We calculated how a static potential that varies as a cosine along the layers dies out with depth in a half-infinite stack of two dielectrics, 8 nm with relative permittivity $\epsilon=100$ and 4 nm with $\epsilon=10$, repeated without end. The layers are isotropic, respond locally and hold no free charge. Each stack period $L=12$ nm multiplies the amplitude $f$ by the same factor $e^{-\kappa L}$, which defines the mean decay constant $\kappa$ (Fig. 1).

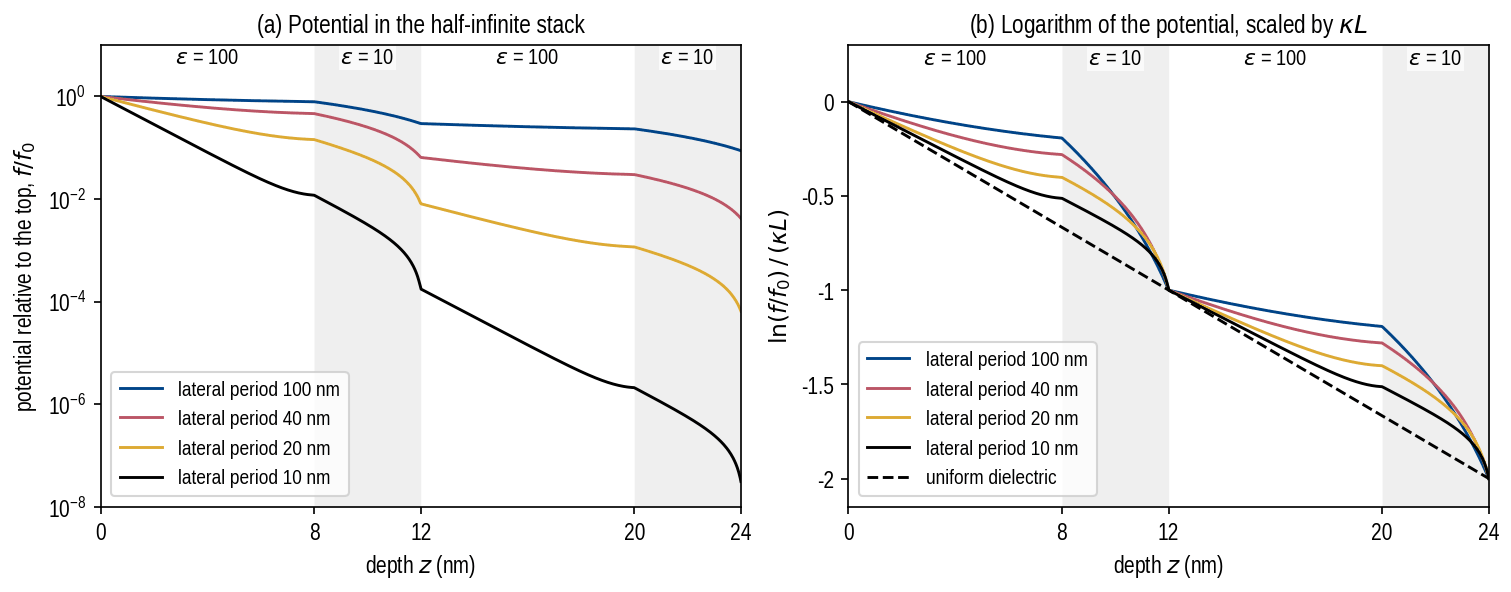

**Figure 1.** Decay of a cosine potential for four lateral periods. (a) Amplitude $f$ relative to its value $f_0$ at the top, on a logarithmic scale. (b) Its logarithm divided by $\kappa L$, with $\kappa$ taken separately for each curve, so that every stack period costs one unit. Dashed: uniform dielectric. Grey bands: layers with $\epsilon=10$.

The field equation contains no length of its own, so multiplying the layer thicknesses, the lateral period and the depth by one common number leaves $f/f_0$ unchanged. Figure 1a therefore also describes stacks that were not drawn. Suppose a pattern of lateral period 40 nm must be screened at a depth of 24 nm, in a stack of the same 2:1 proportion that continues far below. With layers of 16 and 8 nm, one pair lies above that depth: this is the yellow curve with all lengths doubled, read at 12 nm. With layers of 8 and 4 nm, two pairs do: this is the salmon curve, read at 24 nm. The second reading is lower by about a factor of two: the same amount of each material screens better when the stack is divided more finely.

Figure 1b shows why. At 8 nm the blue curve has spent only about a fifth of its first unit, the black curve about half. The normal displacement is continuous at each interface, and so is the ratio $Y=-\epsilon\,(df/dz)/(kf)$, where $k=2\pi/(\text{lateral period})$. The potential decays at the local rate $kY/\epsilon$. In layers thin compared with the lateral period, $Y$ cannot follow the jumps of $\epsilon$ and stays between the two permittivities. The blue curve thus falls at about $0.5k$ across the first layer but $3.9k$ across the second, which averages to $1.6k$ over the pair. In thick layers $Y$ is close to the local $\epsilon$ except just above the next interface. Both materials then decay mostly at the ordinary rate $k$, and the contrast acts only where the black curve bends.

Finer division brings a limited return. Layers of 3.2 and 1.6 nm correspond to the blue curve with lengths multiplied by 0.4, and five pairs reach 24 nm. The blue value at 12 nm, about 0.3, raised to the fifth power leaves a fraction near $2\times10^{-3}$. For ever thinner layers $\kappa/k$ approaches $\sqrt{\langle\epsilon\rangle\langle1/\epsilon\rangle}=\sqrt{70\times0.04}=1.67$, where the brackets denote averages over thickness. The fraction at that depth then cannot fall below $e^{-1.67\times2\pi\times24/40}\approx1.8\times10^{-3}$, so five pairs already come close, provided that layers this thin keep their bulk permittivities.